# The spin-boson model at the Toulouse point: parameters of a flux qubit from its polarisation

## Model and conventions

A flux qubit is modelled by two states $\sigma_z=\pm1$ that carry circulating currents $\pm I_p$ and are coupled by a tunnelling frequency $\Delta$. An applied flux that is offset by $\phi$ from the degeneracy point separates their energies by $\hbar\epsilon=2I_p\phi$. Offsets are quoted in units of $\Phi_0=h/2e$, and all frequencies are angular. Flux noise is represented by a bath of oscillators at temperature $T$ with an Ohmic spectrum:

$$H=-\frac{\hbar}{2}(\Delta\sigma_x+\epsilon\sigma_z)+\frac{\hbar}{2}\sigma_z\sum_k\lambda_k(b_k+b_k^\dagger)+\sum_k\hbar\omega_kb_k^\dagger b_k,\qquad \sum_k\lambda_k^2\,\delta(\omega-\omega_k)=2\alpha\,\omega\,e^{-\omega/\omega_c}.\tag{1}$$

With these signs a positive bias $\epsilon$ favours $\sigma_z=+1$. The polarisation $P(t)=\langle\sigma_z(t)\rangle$ is the difference between the probabilities of the two states. Four abbreviations are used:

$$\gamma=\frac{\pi\Delta^2}{2\omega_c},\qquad \theta=\frac{\pi k_BT}{\hbar},\qquad x=\frac{\hbar\gamma}{4\pi k_BT},\qquad y=\frac{\hbar\epsilon}{2\pi k_BT}.\tag{2}$$

The results rest on three premises.

1. The coupling is tuned to $\alpha=1/2$, the Toulouse point. The parameters $\alpha$, $\Delta$, $\omega_c$, $I_p$ and $T$ do not change with the flux offset.
2. The scaling limit $\omega_c\to\infty$ is taken at fixed $\gamma$, $\epsilon$, $T$ and $t$, term by term in the expansion in $\Delta$. For a finite cutoff this premise reads $\omega_c\gg\gamma,\ |\epsilon|,\ \theta,\ 1/t$.
3. Until $t=0$ the qubit is held in $\sigma_z=+1$, and the bath is in thermal equilibrium with it in that state.

## Statements

### 1. Dynamics

The model is equivalent to a fermionic level coupled to a flat band, and the contribution of the level's initial population to $P$ decays at the rate $\gamma$. The polarisation is

$$P(t)=e^{-\gamma t}+\frac{2}{\pi}\int_0^t d\tau\,\frac{\theta\sin\epsilon\tau}{\sinh\theta\tau}\,e^{-\gamma\tau/2}\left[1-e^{-\gamma(t-\tau)}\right].\tag{3}$$

At zero bias the integral vanishes, so $P(t)=e^{-\gamma t}$ at every temperature. At any bias the stationary value is

$$P_\infty=\frac{2}{\pi}\,\mathrm{Im}\,\psi\!\left(\tfrac12+x+iy\right),\tag{4}$$

where $\psi$ is the digamma function. It is odd in $\epsilon$, rises strictly from 0 to 1 as $\epsilon$ goes from 0 to infinity, and has the limits

$$P_\infty\to\frac{2}{\pi}\arctan\frac{2\epsilon}{\gamma}\quad(T\to0),\qquad P_\infty\to\tanh\frac{\hbar\epsilon}{2k_BT}\quad(\gamma\to0).\tag{5}$$

Equation (3) contains $\Delta$ and $\omega_c$ through the single combination $\gamma$. Readings of $P$ therefore cannot separate them, and the unknowns of the inverse problem are $\gamma$, $T$ and $I_p$.

### 2. Inversion

Let $p_i$ be readings of $P$ at zero bias and times $t_i$, with independent errors of standard deviation $s_d$. The weighted least-squares estimate of the rate and its standard deviation, to first order in the errors, are

$$\gamma=-\frac{\sum_ip_i^2t_i\ln p_i}{\sum_ip_i^2t_i^2},\qquad s_\gamma=\frac{s_d}{\sqrt{\sum_ip_i^2t_i^2}}.\tag{6}$$

Let $0<P_1<P_2<1$ be stationary readings at offsets $0<\phi_1<\phi_2$, and put $r=\phi_2/\phi_1$. If

$$\frac{\mathrm{artanh}\,P_2}{\mathrm{artanh}\,P_1}<r<\frac{\tan(\pi P_2/2)}{\tan(\pi P_1/2)},\tag{7}$$

then the equations

$$\frac{2}{\pi}\,\mathrm{Im}\,\psi\!\left(\tfrac12+x+iy_1\right)=P_1,\qquad \frac{2}{\pi}\,\mathrm{Im}\,\psi\!\left(\tfrac12+x+iry_1\right)=P_2\tag{8}$$

have a solution with $x>0$ and $y_1>0$. The temperature and the persistent current follow from it as

$$T=\frac{\hbar\gamma}{4\pi k_Bx},\qquad I_p=\frac{\pi k_BT\,y_1}{\phi_1}.\tag{9}$$

### 3. Propagation of errors

For the offset $\phi_j$ put $y_j=y_1\phi_j/\phi_1$ and $w_j=x+iy_j$, and define

$$A_j=\frac{2}{\pi}\,y_j\,\mathrm{Re}\,\psi'\!\left(\tfrac12+w_j\right),\qquad B_j=-\frac{2}{\pi}\,\mathrm{Im}\!\left[w_j\,\psi'\!\left(\tfrac12+w_j\right)\right],\qquad D=A_1B_2-A_2B_1.\tag{10}$$

If $D\ne0$, the solution of (8) is isolated. To first order, errors $\delta\gamma$, $\delta P_1$ and $\delta P_2$ then shift the parameters by

$$\delta\ln I_p=\delta\ln\gamma+\frac{B_2\,\delta P_1-B_1\,\delta P_2}{D},\qquad \delta\ln T=\delta\ln\gamma+\frac{A_1\,\delta P_2-A_2\,\delta P_1}{D}.\tag{11}$$

Let the errors of the stationary readings have standard deviation $s$ and be independent of each other and of the decay readings. With $\eta_\gamma=s_\gamma/\gamma$, the relative standard deviations $\eta_I$ of $I_p$ and $\eta_T$ of $T$, and their correlation coefficient $\rho$, obey

$$\eta_I^2=\eta_\gamma^2+s^2\,\frac{B_1^2+B_2^2}{D^2},\qquad \eta_T^2=\eta_\gamma^2+s^2\,\frac{A_1^2+A_2^2}{D^2},\qquad \rho\,\eta_I\eta_T=\eta_\gamma^2-s^2\,\frac{A_1B_1+A_2B_2}{D^2}.\tag{12}$$

The polarisation predicted at a third offset $\phi_3$ has the error $m_1\,\delta P_1+m_2\,\delta P_2$, where

$$m_1=\frac{A_3B_2-A_2B_3}{D},\qquad m_2=\frac{A_1B_3-A_3B_1}{D}.\tag{13}$$

## The readings

The following readings are made up for the exercise and rounded to three decimals. Times and flux offsets are taken to be free of error.

The decay at zero offset is read with $s_d$ = 0.005:

| $t_i$ (ps) | 50 | 100 | 200 | 300 |
|---|---|---|---|---|
| $p_i$ | 0.674 | 0.446 | 0.205 | 0.088 |

The stationary polarisation is read with $s$ = 0.002:

| Reading $j$ | $\phi_j/\Phi_0$ | $P_j$ |
|---|---|---|
| first | 0.0004 | 0.459 |
| second | 0.0020 | 0.889 |
| third | 0.0010 | 0.768 |

The problem is to find $\gamma$, $T$ and $I_p$ with their errors. The third stationary reading is kept out of the inversion and serves to test it.

## The inferred parameters

**Rate.** Equation (6) gives $\gamma$ = (7.99 ± 0.07) ns⁻¹. The weighted sum of squared residuals is $\chi^2$ = 1.7 for three degrees of freedom. Because the unbiased decay is independent of $T$ and $I_p$, this step needs neither of them.

**Temperature and current.** The lower and upper bounds in (7) are 2.86 and 6.46. The ratio $r$ = 5.0 lies between them, so a solution exists. To locate it, let $Y_j(x)$ be the value of $y$ at which (4) equals $P_j$, and let $R(x)=Y_2(x)/Y_1(x)$. Equations (8) are then equivalent to $R(x)=r$ and $y_1=Y_1(x)$.

| $x$ | 0.03 | 0.1 | 0.3 | 1 | 3 |
|---|---|---|---|---|---|
| $R(x)$ | 3.02 | 3.50 | 4.93 | 6.20 | 6.43 |

A root lies between the third and fourth entries. Newton's method, started from the third, consists in applying (11) repeatedly with $\delta\gamma=0$ and with $\delta P_j$ equal to the reading minus the current model value. Each step changes $\ln x$ by $-\delta\ln T$ and $\ln y_1$ by $\delta\ln I_p-\delta\ln T$. The iteration converges to $x$ = 0.3134 and $y_1$ = 0.3655. Equations (9) and (12) give

- $T$ = (15.5 ± 0.9) mK,
- $I_p$ = (297.2 ± 6.6) nA,

with the correlation coefficient $\rho$ = 0.94.

**Error budget.** At the solution the coefficients (10) are $A_1$ = 0.354, $B_1$ = −0.131, $A_2$ = 0.115, $B_2$ = −0.00664 and $D$ = 0.0127. By (11), raising one input by its standard deviation shifts the parameters as follows.

| Input raised | Shift of $\ln I_p$ (%) | Shift of $\ln T$ (%) |
|---|---|---|
| $\gamma$ | 0.84 | 0.84 |
| $P_1$ | -0.10 | -1.81 |
| $P_2$ | 2.06 | 5.56 |
| Sum in quadrature | 2.23 | 5.91 |

Since $|B_2|$ is less than a tenth of $|B_1|$, the inferred current responds to $P_1$ less than a tenth as strongly as to $P_2$. The error of $P_2$ makes the largest contribution to both variances. It moves $I_p$ and $T$ in the same direction, as does the error of $\gamma$, and these two contributions make $\rho$ positive.

The linearisation can be checked by displacing $\ln I_p$ and $\ln T$ by the entries in the row of $P_2$ and evaluating (4) again. The model value of $P_1$ changes by −1.8 × 10⁻⁴ and that of $P_2$ by 0.00197, where first order gives 0 and $s$. Both departures are smaller than $s/5$.

**Test.** At the third offset, (4) predicts the polarisation 0.7665. The reading exceeds this by 0.0015. The weights (13) are $m_1$ = 0.366 and $m_2$ = 1.09, so the difference between reading and prediction has the standard deviation $s\sqrt{1+m_1^2+m_2^2}$ = 0.0030. The two agree within one standard deviation.

The test reading falls on the curve fixed by the other two, which is (4) plotted against the flux offset for $\gamma$ = 7.99 ns⁻¹, $T$ = 15.5 mK and $I_p$ = 297.2 nA. Both limits (5), drawn with the remaining parameters unchanged, lie above this curve. The limit $T\to0$ exceeds it by 0.090 at the first offset but by only 0.003 at the second, so the second reading essentially fixes $I_p/\gamma$ and the first then supplies the temperature.

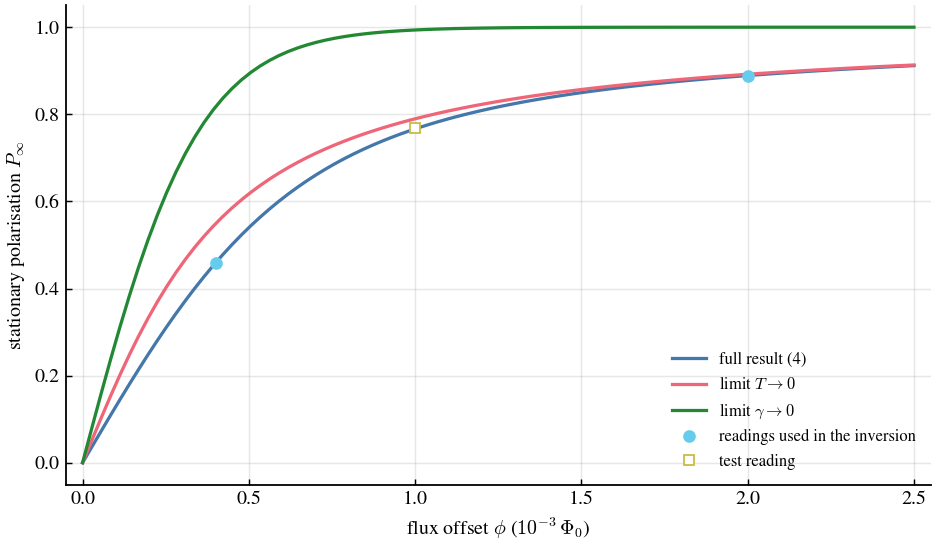

**Tunnelling frequency.** A value of $\Delta$ requires a value of the cutoff. For an assumed $\omega_c$ = 1000 ns⁻¹, the model has $\Delta=\sqrt{2\gamma\omega_c/\pi}$ = 71.3 ns⁻¹, with the relative standard deviation $\eta_\gamma/2$ = 0.42 % at fixed cutoff. The largest of $\gamma$, $\theta$, the three biases and the four inverse times is then 0.023 times $\omega_c$, in keeping with premise 2.

## Proof of statement 1

### Removal of the linear coupling

Define

$$X=\sum_k\frac{\lambda_k}{\omega_k}(b_k^\dagger-b_k),\qquad V=e^{X},\qquad U=e^{\sigma_zX/2}.$$

The unitary operator $U$ commutes with $\sigma_z$, so it leaves $P$ unchanged. It shifts $b_k$ to $b_k-\sigma_z\lambda_k/2\omega_k$ and turns $\sigma_+=(\sigma_x+i\sigma_y)/2$ into $\sigma_+V$. Up to a constant,

$$UHU^\dagger=-\frac{\hbar\epsilon}{2}\sigma_z-\frac{\hbar\Delta}{2}\left(\sigma_+V+\sigma_-V^\dagger\right)+\sum_k\hbar\omega_kb_k^\dagger b_k.\tag{14}$$

The initial state of premise 3 becomes the product of $\sigma_z=+1$ with the thermal state of the free bath.

Expand $P(t)$ in powers of $\Delta$. The initial spin state and the observable are both diagonal in $\sigma_z$, so in each term $\sigma_+$ and $\sigma_-$ alternate and occur equally often. The term of order $\Delta^{2n}$ therefore contains the bath average of $n$ factors $V$ and $n$ factors $V^\dagger$ in alternating order. Label these by $q_j=+1$ and $q_j=-1$. Since $X$ is linear in the oscillators, the thermal average is Gaussian, and with $\sum_jq_j=0$ it equals

$$\left\langle V^{q_1}(t_1)\cdots V^{q_{2n}}(t_{2n})\right\rangle=\exp\sum_{j<l}q_jq_l\,Q(t_j-t_l),\tag{15}$$

$$Q(t)=\langle X(t)X(0)\rangle-\langle X^2\rangle=2\alpha\int_0^\infty\frac{d\omega}{\omega}\,e^{-\omega/\omega_c}\left[\coth\frac{\pi\omega}{2\theta}\,(1-\cos\omega t)+i\sin\omega t\right].$$

Write the hyperbolic cotangent as 1 plus a thermal remainder. The first part of the integral, including the sine, gives $\ln(1+i\omega_ct)$. The remainder converges without the cutoff and gives $\ln[\sinh(\theta t)/\theta t]$ in the scaling limit. For $2\alpha=1$ it follows that

$$\frac{e^{Q(t)}}{\omega_c}\to u(t)=\frac{i}{\theta}\sinh\theta(t-i0).\tag{16}$$

### Equivalence to free fermions

The sum in (15) has $n^2$ pairs of unlike sign and $n(n-1)$ pairs of like sign. The average therefore becomes $\omega_c^{-n}\prod_{j<l}u(t_j-t_l)^{q_jq_l}$, and $\Delta$ appears in the combination $\Delta^2/\omega_c$. Cauchy's determinant identity, in its hyperbolic form, reads

$$\det\left[\frac{1}{\sinh(\xi_j-\zeta_l)}\right]=\frac{\prod_{j<l}\sinh(\xi_j-\xi_l)\,\sinh(\zeta_l-\zeta_j)}{\prod_{j,l}\sinh(\xi_j-\zeta_l)}.$$

Take for $\xi_j$ and $\zeta_l$ the times of the factors $V$ and $V^\dagger$, multiplied by $\theta$. The product of the $u$ is then a determinant of functions $1/u$. For $n=2$, with $u_{jl}=u(t_j-t_l)$,

$$\frac{u_{13}u_{24}}{u_{12}u_{14}u_{23}u_{34}}=\frac{1}{u_{12}u_{34}}+\frac{1}{u_{14}u_{23}}.$$

By Wick's theorem, such a determinant is the correlation function of a free fermion field whose two contractions both equal $1/u$. This step uses $\alpha=1/2$, because for general $\alpha$ each factor $u$ carries the power $2\alpha$.

A flat band supplies this field. Let $\chi=\int d\omega\,\chi_\omega$, with $\{\chi_\omega,\chi_{\omega'}^\dagger\}=\delta(\omega-\omega')$ and occupation $f(\omega)=1/(e^{\pi\omega/\theta}+1)$. With $\mathcal P$ denoting the principal value,

$$\langle\chi^\dagger(t)\chi(0)\rangle=\langle\chi(t)\chi^\dagger(0)\rangle=\int d\omega\,f(\omega)\,e^{i\omega t}=\pi\delta(t)-i\,\mathcal P\frac{\theta}{\sinh\theta t}=\frac{1}{u(t)}.\tag{17}$$

Thus $V$ may be replaced by $\chi/\sqrt{\omega_c}$ in every order. The two contractions of $V$ are equal at finite cutoff as well, so the flat band is the limit of a band that is symmetric about $\omega=0$.

The spin operators commute with $\chi$. To obtain anticommuting operators, let $\Pi$ be the fermion parity of the band, and set $d^\dagger=\sigma_+\Pi$, $c_\omega=\Pi\chi_\omega$ and $c=\int d\omega\,c_\omega$. Then $d$ anticommutes with $c$, the field $c$ has the correlations (17), $\sigma_+\chi=d^\dagger c$ and $\sigma_z=2d^\dagger d-1$. Up to a constant, (14) becomes the resonant-level Hamiltonian

$$\frac{H_{\rm RL}}{\hbar}=-\epsilon\,d^\dagger d-g\,(d^\dagger c+c^\dagger d)+\int d\omega\,\omega\,c_\omega^\dagger c_\omega,\qquad g=\frac{\Delta}{2\sqrt{\omega_c}}.\tag{18}$$

The level is initially full, and $2\pi g^2=\gamma$ by (2).

### Solution of the resonant level

The Heisenberg equations are $\dot d=i\epsilon d+igc$ and $\dot c_\omega=-i\omega c_\omega+igd$. Integrating the second over time and then over $\omega$ gives

$$c(t)=c_0(t)+ig\int_0^tdt'\,2\pi\delta(t-t')\,d(t')=c_0(t)+i\pi g\,d(t),$$

where $c_0$ is the freely evolving field. The symmetric band makes the kernel even, so half of its weight lies inside the range of integration. Hence $\dot d=(i\epsilon-\gamma/2)\,d+igc_0$, with the solution

$$d(t)=e^{(i\epsilon-\gamma/2)t}\,d(0)+ig\int_0^tdt'\,e^{(i\epsilon-\gamma/2)(t-t')}\,c_0(t').\tag{19}$$

The level and the band are initially uncorrelated, so

$$\langle d^\dagger d\rangle=e^{-\gamma t}+g^2\int_0^tdt'\int_0^tdt''\,\frac{e^{i\epsilon(t'-t'')}\,e^{-\gamma(2t-t'-t'')/2}}{u(t'-t'')}.$$

The delta function in (17) contributes $(1-e^{-\gamma t})/2$. In the principal-value part, the regions $t'>t''$ and $t'<t''$ combine to give $2\theta\sin(\epsilon\tau)/\sinh(\theta\tau)$ with $\tau=|t'-t''|$. Integration over the later of the two times, from $\tau$ to $t$, gives the factor $e^{-\gamma\tau/2}[1-e^{-\gamma(t-\tau)}]/\gamma$. Since $2g^2/\gamma=1/\pi$, forming $P=2\langle d^\dagger d\rangle-1$ yields (3).

### Stationary value

The ratio $\theta\sin(\epsilon\tau)/\sinh(\theta\tau)$ is bounded by $|\epsilon|$. The second term in the bracket of (3) therefore contributes at most a constant times $e^{-\gamma t/2}$ and vanishes as $t\to\infty$. In the remaining integral, expand $1/\sinh\theta\tau=2\sum_{n\ge0}e^{-(2n+1)\theta\tau}$ and integrate term by term:

$$P_\infty=\frac{2}{\pi}\sum_{n=0}^\infty\frac{y}{(n+\frac12+x)^2+y^2}.$$

The sum is the series for $\mathrm{Im}\,\psi(\frac12+x+iy)$, which proves (4).

A second form follows by inserting $c_0(t)=\int d\omega\,c_\omega(0)e^{-i\omega t}$ in (19). At long times $\langle d^\dagger d\rangle=g^2\int d\omega\,f(\omega)/[(\omega+\epsilon)^2+\gamma^2/4]$. With $2f-1=-\tanh(\hbar\omega/2k_BT)$ and the substitution $\omega\to-\omega$,

$$P_\infty=\int_{-\infty}^\infty\frac{d\omega}{\pi}\,\frac{\gamma/2}{(\omega-\epsilon)^2+\gamma^2/4}\,\tanh\frac{\hbar\omega}{2k_BT}.\tag{20}$$

This is the average of an odd, strictly increasing function over a normalised Lorentzian centred at $\epsilon$. It is therefore odd and strictly increasing in $\epsilon$, and it tends to 1 for large $\epsilon$. As $T\to0$ the hyperbolic tangent becomes the sign function, and the integral gives the arctangent in (5). As $\gamma\to0$ the Lorentzian becomes a delta function, which gives the other limit.

## Proof of statement 2

At zero bias $-\ln P=\gamma t$. An error $\delta p_i$ changes $\ln p_i$ by $\delta p_i/p_i$, so this logarithm has the variance $s_d^2/p_i^2$. Minimising

$$\chi^2=\sum_i\frac{p_i^2\,(\ln p_i+\gamma t_i)^2}{s_d^2}$$

gives the estimate in (6). A change of the weights multiplies residuals that are themselves of first order in the errors. To first order, therefore, $\delta\gamma=-\sum_ip_it_i\,\delta p_i/\sum_ip_i^2t_i^2$, and adding the variances of the independent terms gives $s_\gamma$.

For each $x>0$, the strict increase of (20) with bias makes $Y_j(x)$ unique and continuous. By (5), $Y_j\to(\mathrm{artanh}\,P_j)/\pi$ as $x\to0$. Since $2\epsilon/\gamma=y/x$, the same equation gives $Y_j/x\to\tan(\pi P_j/2)$ as $x\to\infty$. The continuous function $R(x)$ thus tends to the left member of (7) at one end and to the right member at the other. By the intermediate value theorem it takes the value $r$ in between, which solves (8). Equations (9) are the definitions of $x$ and $y$ in (2), rearranged with $\hbar\epsilon=2I_p\phi$.

## Proof of statement 3

The argument $w_j$ changes with $\ln\epsilon$ at the rate $iy_j$ and with $\ln T$ at the rate $-w_j$. Differentiation of (4) therefore shows that $A_j=\partial P_\infty/\partial\ln\epsilon$ and $B_j=\partial P_\infty/\partial\ln T$ at the offset $\phi_j$. Multiplying $\epsilon$, $T$ and $\gamma$ by a common factor leaves $x$ and $y$ unchanged, so $\partial P_\infty/\partial\ln\gamma=-A_j-B_j$. At a fixed offset $\delta\ln\epsilon=\delta\ln I_p$, and hence

$$\delta P_j=A_j\,(\delta\ln I_p-\delta\ln\gamma)+B_j\,(\delta\ln T-\delta\ln\gamma).\tag{21}$$

The stationary readings thus fix the ratios $I_p/\gamma$ and $T/\gamma$, and the relative error of $\gamma$ passes to both parameters with unit weight. For $j=1,2$, equation (21) is a linear system with determinant $D$, and Cramer's rule gives (11). Squaring and multiplying the two equations (11), and averaging over independent errors, gives (12). Inserting (11) in (21) for $j=3$ cancels $\delta\ln\gamma$ and gives (13).

At fixed $P_j$ and $\gamma$, the bias must vary with temperature as $d\ln\epsilon_j=-(B_j/A_j)\,d\ln T$, while $d\ln x=-d\ln T$. Consequently

$$\frac{d\ln R}{d\ln x}=\frac{B_2}{A_2}-\frac{B_1}{A_1}=\frac{D}{A_1A_2}.$$

The $A_j$ are positive by (20). For $D\neq0$ the root of $R(x)=r$ is therefore simple, and so isolated.

### Two limits in which the inversion degenerates

As $x\to0$ at fixed $y_j$, equation (10) gives $B_j\to-A_j$, while $A_j$ tends to the positive value $\pi y_j/\cosh^2\pi y_j$. Then $D\to0$, and both $\eta_I$ and $\eta_T$ diverge. In this limit the stationary readings determine the ratio $I_p/T$ and leave its two members undetermined.

As $T\to0$ at fixed $\gamma$ and biases, $|w_j|$ grows as $1/T$. The expansion $\psi'(\frac12+w)=1/w-1/(12w^3)+\dots$ gives, to leading order,

$$A_j=\frac{2}{\pi}\frac{xy_j}{|w_j|^2},\qquad \frac{B_j}{A_j}=-\frac{1}{6|w_j|^2},\qquad D=\frac{A_1A_2}{6}\left(\frac{1}{|w_1|^2}-\frac{1}{|w_2|^2}\right).$$

The $A_j$ tend to constants, whereas the $B_j$ and $D$ vanish as $T^2$. By (12), $\eta_I$ tends to a finite limit and $\eta_T$ grows as $T^{-2}$. In this limit the readings still determine $\gamma$ and $I_p$, and they cease to determine the temperature.